\section*{Premises and conventions}

I derive closed equations of motion for the averages of a few chosen observables, without assuming that the state is near equilibrium. I start from three premises.

(P1) The system is isolated and has a time-independent Hamiltonian $H$ on a Hilbert space of finite dimension, so that traces are finite sums and the operator series below converge. A limit of large size is taken later, where I say so.

(P2) The chosen observables $A_1,\dots,A_r$ are Hermitian and carry no explicit time dependence, and $1,A_1,\dots,A_r$ are linearly independent. They need not commute with each other or with $H$.

(P3) At $t=0$ the density operator has the generalised canonical form \eqref{eq:rel} below, with arbitrary finite multipliers.

Repeated indices $i,j,l$ are summed; sums over states $m,n$ are written out. Entropy is measured in units of $k_B$. I define the Liouville operator $L$ so that observables evolve with $e^{Lt}$:
\begin{equation}\label{eq:L}
LX=\frac{\mathrm{i}}{\hbar}[H,X],\qquad \dot\rho=-L\rho,\qquad \mathrm{Tr}(X\,LY)=-\mathrm{Tr}(Y\,LX).
\end{equation}
The last relation follows from the cyclic property of the trace. The averages $a_i(t)=\mathrm{Tr}(\rho(t)A_i)$ therefore obey
\begin{equation}\label{eq:adot}
\dot a_i(t)=\mathrm{Tr}\big(\rho(t)\,LA_i\big).
\end{equation}
To close this equation I have to express its right side through the history of the $a_i$.

\section*{The relevant density operator}

For real multipliers $\lambda_i$ I define
\begin{equation}\label{eq:rel}
\rho_\lambda=\frac{e^{-\lambda_iA_i}}{Z},\qquad Z=\mathrm{Tr}\,e^{-\lambda_iA_i},
\end{equation}
and write $\langle X\rangle_\lambda=\mathrm{Tr}(\rho_\lambda X)$ and $\delta A_i=A_i-\langle A_i\rangle_\lambda$. To differentiate the exponential I use Duhamel's formula,
\begin{equation}\label{eq:duh}
\partial e^{Y}=\int_0^1 e^{\alpha Y}(\partial Y)\,e^{(1-\alpha)Y}\,d\alpha ,
\end{equation}
where $\partial$ is the derivative with respect to any parameter in $Y$. It also holds with $L$ in place of $\partial$, because $LY$ is the derivative of $e^{\mathrm{i}Ht/\hbar}Ye^{-\mathrm{i}Ht/\hbar}$ at $t=0$. The formula leads me to the Kubo product
\begin{equation}\label{eq:kubo}
(X,Y)_\lambda=\int_0^1\mathrm{Tr}\big(\rho_\lambda^{\alpha}X\rho_\lambda^{1-\alpha}Y\big)\,d\alpha=\sum_{m,n}\Lambda_{mn}X_{mn}Y_{nm}.
\end{equation}
The second form is written in an eigenbasis of $\rho_\lambda$, with eigenvalues $p_m>0$ and $\Lambda_{mn}=\int_0^1p_m^\alpha p_n^{1-\alpha}d\alpha$. Since $\Lambda_{mn}$ is symmetric and positive, \eqref{eq:kubo} is a real scalar product on the Hermitian operators. Moreover $(1,X)_\lambda=\langle X\rangle_\lambda$.

Applying \eqref{eq:duh} to \eqref{eq:rel} gives $\partial\ln Z/\partial\lambda_j=-\langle A_j\rangle_\lambda$ and
\begin{equation}\label{eq:resp}
\frac{\partial\langle X\rangle_\lambda}{\partial\lambda_j}=-(\delta A_j,X)_\lambda,\qquad
\frac{\partial\langle A_i\rangle_\lambda}{\partial\lambda_j}=-C_{ij},\qquad C_{ij}=(\delta A_i,\delta A_j)_\lambda .
\end{equation}
By (P2) the $\delta A_i$ are linearly independent, so their Gram matrix $C$ is positive definite. With $L$ in place of $\partial$, the same formula gives $L\rho_\lambda=-\lambda_j\int_0^1\rho_\lambda^\alpha(LA_j)\rho_\lambda^{1-\alpha}d\alpha$. I multiply by an operator $Y$, take the trace and move $L$ across with \eqref{eq:L}:
\begin{equation}\label{eq:force}
\langle LY\rangle_\lambda=\lambda_j\,(LA_j,Y)_\lambda .
\end{equation}
This identity will bring the multipliers into the memory term.

At each time I fix $\lambda(t)$ by the matching condition
\begin{equation}\label{eq:match}
\langle A_i\rangle_{\lambda(t)}=a_i(t),\qquad \rho_{\rm rel}(t)=\rho_{\lambda(t)} .
\end{equation}
I need this condition to have one solution. Its solutions are the stationary points of $F(\lambda)=\ln Z+\lambda_ia_i$ at fixed $a$, and $F$ is strictly convex because its Hessian is $C$. By (P3) and unitarity, $\rho(t)$ has a smallest eigenvalue $p_{\min}>0$. If $e_-$ and $e_+$ are the extreme eigenvalues of $\lambda_iA_i$, then $\ln Z\ge-e_-$ and $\lambda_ia_i-e_-\ge p_{\min}(e_+-e_-)$, so that $F\ge p_{\min}(e_+-e_-)$. By (P2) this spread is positive for $\lambda\ne0$, and it grows in proportion to $|\lambda|$ along every ray. Hence $F$ has a unique minimum, and by the implicit function theorem $\lambda$ is a smooth function of $a$, with $\partial\lambda_j/\partial a_i=-(C^{-1})_{ji}$. From here on a subscript $t$ on an average or a product means evaluation at $\lambda(t)$.

The entropy of the relevant density operator is
\begin{equation}\label{eq:S}
S(a)=-\mathrm{Tr}(\rho_{\rm rel}\ln\rho_{\rm rel})=\ln Z+\lambda_ia_i,\qquad \frac{\partial S}{\partial a_i}=\lambda_i .
\end{equation}
In the derivative, the terms containing $\partial\lambda_j/\partial a_i$ cancel because $\partial\ln Z/\partial\lambda_j=-a_j$. The multipliers are thus the thermodynamic forces conjugate to the averages.

\section*{The time-dependent projector}

I regard $\langle X\rangle_t$ as a function of $a$, expand it to first order about $a(t)$, and replace the variables by the operators $A_i$. This defines
\begin{equation}\label{eq:P}
\begin{aligned}
P(t)X&=\langle X\rangle_t+\big(A_i-a_i(t)\big)\frac{\partial\langle X\rangle_t}{\partial a_i}\\
&=\langle X\rangle_t+\delta A_i\,(C^{-1})_{ij}\,(\delta A_j,X)_t ,
\end{aligned}
\end{equation}
where the second line uses \eqref{eq:resp} and the chain rule. Because $(1,\delta A_i)_t=0$, the second line is the orthogonal projection onto the span of $1,A_1,\dots,A_r$ in the product $(\,,)_t$. The span is fixed, and the time dependence enters through the scalar product. With $Q(t)=1-P(t)$ I therefore have
\begin{equation}\label{eq:Q}
Q(t)^2=Q(t),\qquad (X,Q(t)Y)_t=(Q(t)X,Y)_t .
\end{equation}

Two further properties concern the remainder $\Delta(t)=\rho(t)-\rho_{\rm rel}(t)$. First, normalisation and \eqref{eq:match} make $\mathrm{Tr}(\Delta X)$ vanish for every $X$ in the span, so
\begin{equation}\label{eq:p1}
\mathrm{Tr}\big(\Delta(t)X\big)=\mathrm{Tr}\big(\Delta(t)\,Q(t)X\big)
\end{equation}
for all $X$. Second, $\mathrm{Tr}\dot\rho=0$ and $\mathrm{Tr}(\dot\rho A_i)=\dot a_i$, so the first line of \eqref{eq:P} gives, for a fixed $X$,
\begin{equation}\label{eq:p2}
\mathrm{Tr}\big(\dot\rho\,P(t)X\big)=\dot a_i\frac{\partial\langle X\rangle_t}{\partial a_i}=\mathrm{Tr}\big(\dot\rho_{\rm rel}X\big).
\end{equation}
The projector thus extracts the motion of $\rho_{\rm rel}$ from the motion of $\rho$, and I shall not need the derivative of $P(t)$.

\section*{Eliminating the remainder}

For a fixed Hermitian $X$ and a time $s$, I use in turn \eqref{eq:p2}, the Liouville equation \eqref{eq:L}, and the splitting $\rho=\Delta+\rho_{\rm rel}$:
\begin{equation}
\begin{aligned}
\mathrm{Tr}\big(\dot\Delta(s)X\big)&=\mathrm{Tr}\big(\dot\rho(s)\,Q(s)X\big)=\mathrm{Tr}\big(\rho(s)\,LQ(s)X\big)\\
&=\mathrm{Tr}\big(\Delta(s)\,LQ(s)X\big)+\langle LQ(s)X\rangle_s .
\end{aligned}
\end{equation}
In the last term I apply \eqref{eq:force} with $Y=Q(s)X$ and move the projector to the other factor by \eqref{eq:Q}:
\begin{equation}\label{eq:step}
\mathrm{Tr}\big(\dot\Delta(s)X\big)=\mathrm{Tr}\big(\Delta(s)\,LQ(s)X\big)+\lambda_j(s)\,\big(Q(s)LA_j,X\big)_s .
\end{equation}
Along a given history $a(s)$ this is a linear equation for $\Delta$, with a source proportional to the forces.

To remove the homogeneous term I introduce, for $s\le t$, the ordered projected propagator
\begin{equation}\label{eq:G}
G(s,t)=1+\sum_{N=1}^\infty\;\int\limits_{s<u_1<\dots<u_N<t}LQ(u_1)\cdots LQ(u_N)\,du_1\cdots du_N ,
\end{equation}
with earlier times standing to the left. The norm of $LQ(u)$ has a bound $\ell$ on the interval, so the $N$th term is bounded by $\ell^N(t-s)^N/N!$ and the series converges. Differentiating with respect to the lower limit sets $u_1=s$ in the leftmost factor and supplies a minus sign:
\begin{equation}\label{eq:dG}
\partial_sG(s,t)=-LQ(s)\,G(s,t),\qquad G(t,t)=1 .
\end{equation}

Now I differentiate $\mathrm{Tr}(\Delta(s)\,G(s,t)X)$ with respect to $s$. The derivative of $\Delta$ is given by \eqref{eq:step} with $X$ replaced by $G(s,t)X$, and its first term cancels the derivative of $G$ from \eqref{eq:dG}. What is left is
\begin{equation}
\partial_s\mathrm{Tr}\big(\Delta(s)\,G(s,t)X\big)=\lambda_j(s)\,\big(Q(s)LA_j,\,G(s,t)X\big)_s .
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}\label{eq:Delta}
\mathrm{Tr}\big(\Delta(t)X\big)=\mathrm{Tr}\big(\Delta(0)\,G(0,t)X\big)+\int_0^t\big(Q(s)LA_j,\,G(s,t)X\big)_s\,\lambda_j(s)\,ds .
\end{equation}
By (P3), $\Delta(0)=0$, and the first term on the right vanishes.

\section*{The closed equations}

I split \eqref{eq:adot} as $\dot a_i=\langle LA_i\rangle_t+\mathrm{Tr}(\Delta(t)LA_i)$. By \eqref{eq:p1} I may replace $LA_i$ by $Q(t)LA_i$ in the second term, and I then use \eqref{eq:Delta} with $X=Q(t)LA_i$. The result is the set of Robertson--Grabert equations,
\begin{equation}\label{eq:RG}
\dot a_i(t)=\mathrm{Tr}\big(\rho_{\rm rel}(t)\,LA_i\big)+\int_0^tK_{ij}(t,s)\,\lambda_j(s)\,ds,\qquad \lambda_j=\frac{\partial S}{\partial a_j},
\end{equation}
with the memory kernel
\begin{equation}\label{eq:K}
K_{ij}(t,s)=\big(Q(s)LA_j,\;G(s,t)\,Q(t)LA_i\big)_s .
\end{equation}
The kernel is real, since $L$, $Q$ and $G$ map Hermitian operators to Hermitian operators. The first term of \eqref{eq:RG}, which I call the drift, is a function of $a(t)$. The kernel is a functional of $a(u)$ for $s\le u\le t$, through the projectors and the scalar product. The equations are therefore closed, nonlinear and causal, and they rest on (P1)--(P3) with no expansion in a small parameter.

For later use I note a simplification. If $Q$ is constant along the history, \eqref{eq:G} sums to $e^{LQ\tau}$ with $\tau=t-s$, and comparing the series term by term gives
\begin{equation}\label{eq:const}
Q\,G(s,t)\,Q=e^{QL\tau}Q .
\end{equation}
The left factor $Q$ may be inserted in \eqref{eq:K} because of \eqref{eq:Q}.

\section*{Entropy balance}

By \eqref{eq:S}, $\dot S=\lambda_i\dot a_i$. The drift contributes $\langle L(\lambda_iA_i)\rangle_t$, which is zero because $\rho_{\rm rel}$ commutes with $\lambda_iA_i$. Hence
\begin{equation}\label{eq:Sdot}
\dot S(t)=\int_0^t\lambda_i(t)\,K_{ij}(t,s)\,\lambda_j(s)\,ds .
\end{equation}
Klein's inequality gives $-\mathrm{Tr}(\rho\ln\rho)\le-\mathrm{Tr}(\rho\ln\rho_{\rm rel})$. The right side equals $S(t)$ by the matching condition. The left side is conserved by unitary evolution and equals $S(0)$ by (P3). So $S(t)\ge S(0)$.

A two-level system lets me check \eqref{eq:RG} and decide whether $\dot S$ has a fixed sign. I take Pauli matrices, $H=\hbar(b\sigma_x+\epsilon\sigma_z)/2$ with $b\neq0$, and the single observable $A=\sigma_z$. Then $\rho_{\rm rel}=(1+a\sigma_z)/2$ and $\lambda=-\mathrm{artanh}\,a$, and $Q$ removes the components along $1$ and $\sigma_z$ whatever the value of $a$. The commutators give
\begin{equation}
L\sigma_z=b\sigma_y,\qquad QL\sigma_y=\epsilon\sigma_x,\qquad QL\sigma_x=-\epsilon\sigma_y .
\end{equation}
The drift vanishes, and $e^{QL\tau}\sigma_y=\sigma_y\cos\epsilon\tau+\sigma_x\sin\epsilon\tau$. From \eqref{eq:kubo}, $(\sigma_y,\sigma_x)=0$ and $(\sigma_y,\sigma_y)=a/\mathrm{artanh}\,a$. Therefore
\begin{equation}
K(t,s)=\frac{b^2a(s)\cos\epsilon(t-s)}{\mathrm{artanh}\,a(s)},\qquad \dot a(t)=-b^2\int_0^t\cos\epsilon(t-s)\,a(s)\,ds .
\end{equation}
A Laplace transformation yields $a(t)=a(0)(\epsilon^2+b^2\cos\omega_Rt)/\omega_R^2$ with $\omega_R^2=b^2+\epsilon^2$. This is the $z$ component of a Bloch vector precessing about $(b,0,\epsilon)$, as the Liouville equation requires. For $a(0)\ne0$ the entropy is periodic and not constant, so $\dot S$ takes both signs. A monotonic entropy needs further premises.

\section*{Linearisation gives Mori's equation}

In this section I assume that $H$ lies in the span of the $A_i$, so that the canonical state of inverse temperature $\beta$ is $\rho_{\lambda^0}$ with $\lambda_i^0A_i=\beta H$. A subscript $0$ now refers to this state, whose averages are $a_i^0$. I put $x=a-a^0$ and $\mu=\lambda-\lambda^0$ and work to first order in $x$ on a fixed time interval. By \eqref{eq:resp}, $\mu=-C^{-1}x$, with $C$ taken in equilibrium.

Since $\lambda_j^0LA_j=\beta LH=0$, the kernel \eqref{eq:K} satisfies $K_{ij}\lambda_j^0=0$ along any history. The memory term is thus $\int_0^tK_{ij}\mu_j\,ds$, which is already of first order, and I may evaluate the kernel in equilibrium. There the projector is a constant $Q_0$, and \eqref{eq:const} gives
\begin{equation}
K^0_{ij}(\tau)=\big(Q_0LA_j,\;e^{Q_0L\tau}Q_0LA_i\big)_0 .
\end{equation}

By \eqref{eq:force} and the same cancellation, the drift is $\mu_j(LA_j,A_i)_0$ to first order. The canonical state commutes with $H$, so \eqref{eq:L} and \eqref{eq:kubo} imply $(LX,Y)_0=-(X,LY)_0$ and $\langle LA_i\rangle_0=0$. The drift becomes $-(LA_i,\delta A_j)_0\,\mu_j$. Substituting $\mu=-C^{-1}x$ in both terms, I obtain
\begin{equation}\label{eq:mori}
\dot x(t)=\Omega\,x(t)-\int_0^tK^0(t-s)\,C^{-1}x(s)\,ds,\qquad \Omega_{il}=(LA_i,\delta A_j)_0\,(C^{-1})_{jl}.
\end{equation}
This is Mori's equation for the averages, with frequency matrix $\Omega$ and memory matrix $K^0C^{-1}$. On the other hand, expanding $a_i(t)=\langle e^{Lt}A_i\rangle_{\lambda(0)}$ with \eqref{eq:resp} gives $x(t)=\Phi(t)C^{-1}x(0)$, where $\Phi_{ij}(t)=(\delta A_j,e^{Lt}\delta A_i)_0$. Because $x(0)$ is arbitrary, the equilibrium correlation matrix $\Phi$ obeys \eqref{eq:mori} as well.

\section*{The Markov form}

I return to \eqref{eq:RG} at arbitrary distance from equilibrium, drop the assumption of the previous section, and add three premises.

(M1) The Hamiltonian is $H=H_0+V$, the $A_i$ commute with $H_0$ and with each other, and the kernel is kept to second order in $V$.

(M2) The limit of a large system is taken before any limit of long time. In this limit the second-order kernel is absolutely integrable over $t-s$ and decays on a memory time $\tau_m$.

(M3) The times of interest satisfy $t\gg\tau_m$, and the change of $\lambda$ during $\tau_m$ is neglected.

Under (M1), $LA_i=(\mathrm{i}/\hbar)[V,A_i]$ is of first order in $V$. Its average $(\mathrm{i}/\hbar)\mathrm{Tr}(V[A_i,\rho_\lambda])$ vanishes for every $\lambda$. The drift is therefore zero, and the first line of \eqref{eq:P} gives $Q(t)LA_i=LA_i$. The two factors $LA_i$ and $LA_j$ already make the kernel of second order, so inside $G$ I replace $L$ by the Liouville operator $L_0$ of $H_0$. Since $L_0$ annihilates $1$ and the $A_i$, I have $L_0Q(u)=L_0$ and $G(s,t)=e^{L_0(t-s)}$.

I choose a common eigenbasis of $H_0$ and the $A_i$, which also diagonalises $\rho_\lambda$. Let $\hbar\omega_{mn}$ and $d^i_{mn}$ be the eigenvalue in state $m$ minus that in state $n$, for $H_0$ and $A_i$ respectively. Then $(LA_i)_{mn}=-(\mathrm{i}/\hbar)V_{mn}d^i_{mn}$, and $e^{L_0\tau}$ multiplies this element by $e^{\mathrm{i}\omega_{mn}\tau}$. I insert these in \eqref{eq:kubo}. The sine terms cancel under $m\leftrightarrow n$, and the kernel becomes
\begin{equation}\label{eq:k}
k_{ij}(\tau)=\frac{1}{\hbar^2}\sum_{m,n}\Lambda_{mn}|V_{mn}|^2\,d^i_{mn}d^j_{mn}\cos\omega_{mn}\tau ,
\end{equation}
with $\Lambda_{mn}$ evaluated at $\lambda(s)$.

By (M3) I replace $\lambda(s)$ by $\lambda(t)$, both in the force and in $\Lambda_{mn}$, and by (M2) and (M3) I extend the integral over $\tau$ to infinity:
\begin{equation}\label{eq:markov}
\dot a_i=D_{ij}(\lambda)\,\lambda_j,\qquad D_{ij}=\int_0^\infty k_{ij}(\tau)\,d\tau .
\end{equation}
Absolute integrability allows me to insert a factor $e^{-\eta\tau}$ and let $\eta\to0^+$ last. Each cosine integrates to $\eta/(\eta^2+\omega_{mn}^2)$, which is positive and tends to $\pi\delta(\omega_{mn})$. Thus
\begin{equation}\label{eq:D}
D_{ij}=\frac{\pi}{\hbar^2}\sum_{m,n}\Lambda_{mn}|V_{mn}|^2\,d^i_{mn}d^j_{mn}\,\delta(\omega_{mn}).
\end{equation}
This matrix is symmetric. Its quadratic form is a limit of sums of non-negative terms, so \eqref{eq:Sdot} turns into
\begin{equation}\label{eq:H}
\dot S=\lambda_iD_{ij}\lambda_j=\frac{\pi}{\hbar^2}\sum_{m,n}\Lambda_{mn}|V_{mn}|^2\big(\lambda_id^i_{mn}\big)^2\delta(\omega_{mn})\ \ge\ 0 .
\end{equation}
Under (M1)--(M3) the entropy cannot decrease, whatever the size of the forces.

\section*{Illustration: heat flow across a Si--Ge interface}

I model the two sides as harmonic solids, $\nu=1$ for Si and $\nu=2$ for Ge, joined by $n_b$ bonds per unit area. Each bond is a spring of stiffness $\kappa$ between the normal displacements $u_1$ and $u_2$ of one atom on either side. Of its energy $\kappa(u_1-u_2)^2/2$ I count the two squares as parts of the solids' Hamiltonians $H_1$ and $H_2$, which leaves $V=-\kappa\sum_{\rm bonds}u_1u_2$. With $H_0=H_1+H_2$ and $A_\nu=H_\nu$, the commutation conditions of (M1) hold, and the multipliers are $\beta_\nu=1/(k_BT_\nu)$. I carry the formulas over to oscillators, whose thermal traces converge for $\beta_\nu>0$, take the limit of a large interface, and quote extensive quantities per bond.

The model makes two assumptions about the vibrations. Displacements at different bonds are uncorrelated at all times. Every atom, including those at the bonds, has the normalised Debye spectrum $g_\nu(\omega)=3\omega^2/\omega_{D\nu}^3$ up to $\omega_{D\nu}=k_B\Theta_\nu/\hbar$, where $\Theta_\nu$ is the Debye temperature and $\omega_{D2}<\omega_{D1}$.

Let $M_\nu$ be the atomic mass and $\bar n_\nu=1/(e^{\beta_\nu\hbar\omega}-1)$. The thermally averaged squared matrix element of an oscillator displacement is $\hbar(\bar n_\nu+1)/(2M_\nu\omega)$ for gaining a quantum and $\hbar\bar n_\nu/(2M_\nu\omega)$ for losing one. Weighting these with $g_\nu$ and counting losses as negative frequencies, I find for each solid separately
\begin{equation}
w_\nu(\omega)=\sum_{m,n}p_n|(u_\nu)_{mn}|^2\delta(\omega-\omega_{mn})=\frac{3\hbar}{2M_\nu\omega_{D\nu}^3}\,\frac{\omega}{1-e^{-\beta_\nu\hbar\omega}}
\end{equation}
for $|\omega|<\omega_{D\nu}$, and zero outside. A transition caused by $V$ changes the two energies by $d^\nu_{mn}=\hbar\omega_\nu$, so that $\omega_{mn}=\omega_1+\omega_2$. Writing $\Lambda_{mn}=p_n\int_0^1\exp(-\alpha\lambda_jd^j_{mn})\,d\alpha$, I turn \eqref{eq:k} into
\begin{equation}\label{eq:kmodel}
\begin{aligned}
k_{ij}(\tau)=\kappa^2\int_0^1d\alpha\iint &d\omega_1d\omega_2\;\omega_i\omega_j\,w_1(\omega_1)\,w_2(\omega_2)\\
&\times e^{-\alpha\hbar(\beta_1\omega_1+\beta_2\omega_2)}\cos(\omega_1+\omega_2)\tau .
\end{aligned}
\end{equation}
For each $\alpha$ this is the real part of a product of two Fourier integrals of smooth functions over finite intervals. Integration by parts bounds each by a constant times $1/\tau$, so the kernel falls at least as $1/\tau^2$ and (M2) holds. The boundary terms oscillate at $\omega_{D1}\pm\omega_{D2}$, and I take the longer of the two associated times, $\tau_m=1/(\omega_{D1}-\omega_{D2})$, as the memory time.

The integral over $\tau$ gives $\pi\delta(\omega_1+\omega_2)$, so $D_{11}=D_{22}=-D_{12}\equiv D$. I put $\omega_2=-\omega_1=\omega$. For $\omega>0$ the product $w_1(-\omega)w_2(\omega)$ contains $\bar n_1(\bar n_2+1)$, and
\begin{equation}
\bar n_1(\bar n_2+1)\int_0^1e^{-\alpha\hbar\omega(\beta_2-\beta_1)}d\alpha=\frac{\bar n_1-\bar n_2}{\hbar\omega(\beta_2-\beta_1)} .
\end{equation}
Negative frequencies contribute the same amount. Equation \eqref{eq:markov} becomes $\dot a_2=-\dot a_1=J$, with the heat current per bond
\begin{equation}\label{eq:J}
J=D\,(\beta_2-\beta_1)=B\int_0^{\omega_{D2}}\omega^3(\bar n_1-\bar n_2)\,d\omega,\qquad B=\frac{9\pi\hbar\kappa^2}{2M_1M_2\,\omega_{D1}^3\omega_{D2}^3}.
\end{equation}
Energy flows from the hotter side to the colder one, and \eqref{eq:H} reads $k_B\dot S=J\,(1/T_2-1/T_1)\ge0$. Linearising \eqref{eq:J} about a common temperature $T$ gives the conductance per unit area,
\begin{equation}\label{eq:Gam}
\Gamma=\frac{n_bBk_B}{\hbar}\int_0^{\omega_{D2}}\omega^2\Big(\frac{\hbar\omega}{k_BT}\Big)^2\bar n(\bar n+1)\,d\omega ,
\end{equation}
which tends to $\Gamma_\infty=3\pi n_bk_B\kappa^2/(2M_1M_2\omega_{D1}^3)$ at high temperature.

With $N_a$ atoms per bond on each side, differentiating the thermal energy gives the heat capacities $c_\nu=3N_ak_B\int g_\nu(\beta_\nu\hbar\omega)^2\bar n_\nu(\bar n_\nu+1)\,d\omega$. The matching condition then yields $\dot T_1=-J/c_1$ and $\dot T_2=J/c_2$. Modes of solid 1 above $\omega_{D2}$ do not appear in \eqref{eq:J}, so following the whole relaxation with two temperatures would need the further premise that each solid redistributes energy among its modes. I therefore evaluate the rates at the prepared state, for times $\tau_m\ll t\ll t_r$, where $t_r=(T_1-T_2)/(\dot T_2-\dot T_1)$.

For the numbers I use the compiled Debye temperatures $\Theta_1=645$~K for Si and $\Theta_2=373$~K for Ge (Råsander 2015), and the masses $M_1=28.09$~amu and $M_2=72.63$~amu. The assumed parameters of the model are $\kappa=10$~N/m, $n_b=7$~nm$^{-2}$ and $N_a=100$; the results that depend on them belong to this model of a weakly bonded interface. I prepare the Si side at $T_1=350$~K and the Ge side at $T_2=250$~K.

The cutoffs are $\omega_{D1}=84.4$~ps$^{-1}$ and $\omega_{D2}=48.8$~ps$^{-1}$, so $\tau_m=28.1$~fs. Equation \eqref{eq:J} gives $J=178$~pW per bond, a heat flux $n_bJ=1.24$~GW/m$^2$ from Si to Ge. The Si side cools at 50.5~K/ns and the Ge side warms at 47.8~K/ns. Hence $t_r=1.02$~ns, which exceeds $\tau_m$ by more than four orders of magnitude and leaves the window of times that (M3) requires.

I compare the nonlinear flux $n_bJ$ of \eqref{eq:J} with the linear form $\Gamma(T_1-T_2)$, varying $T_1$ at fixed $T_2=250$~K and evaluating \eqref{eq:Gam} either at $T_2$ or at the mean temperature. The three curves agree near $T_1=T_2$, and the conductance at the mean temperature follows the nonlinear result over the wider range. When the Si side is very cold, $\bar n_1$ becomes negligible and the reversed flux levels off, so both linear forms overestimate its magnitude.

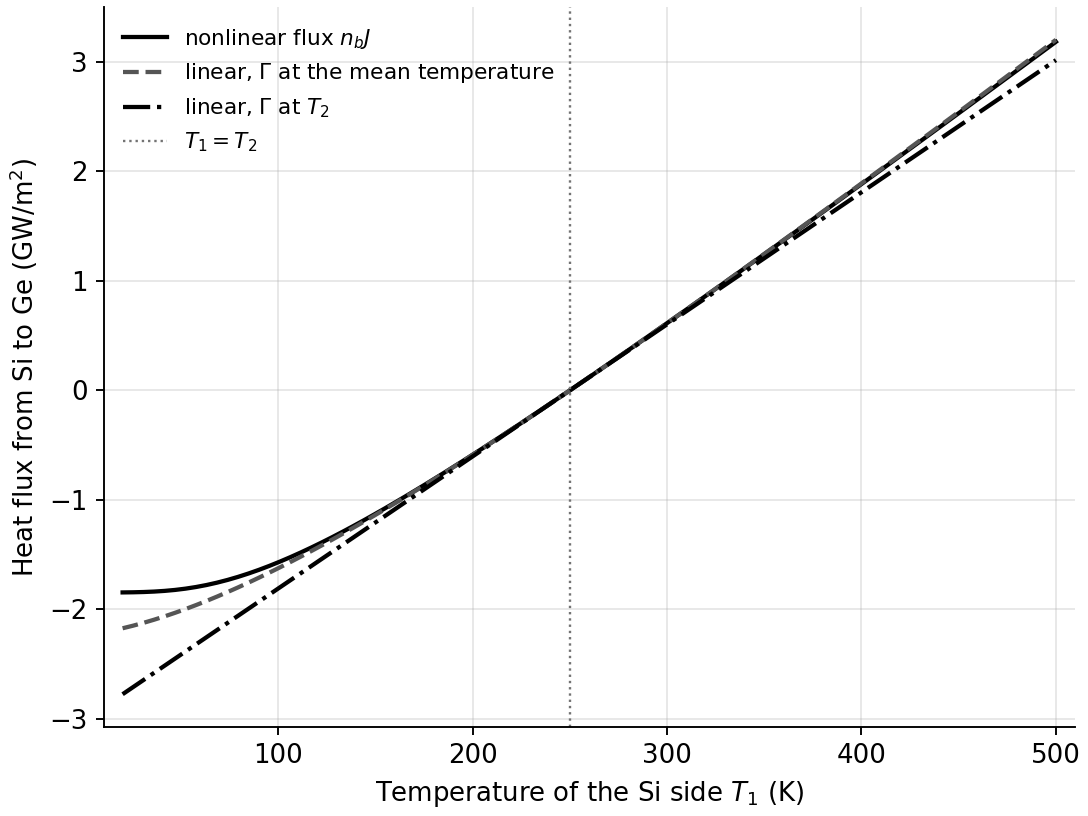

At the mean temperature of 300~K, \eqref{eq:Gam} gives $\Gamma=12.5$~MW/(m$^2$\,K), below the high-temperature limit $\Gamma_\infty=13.4$~MW/(m$^2$\,K). The flux from the nonlinear equation is 0.998 times the linear value $\Gamma(T_1-T_2)$. The entropy production per unit area is positive, as \eqref{eq:H} demands:
\begin{equation}
n_bk_B\dot S=n_bJ\Big(\frac1{T_2}-\frac1{T_1}\Big)=1.42\ \mathrm{MW/(m^2\,K)} .
\end{equation}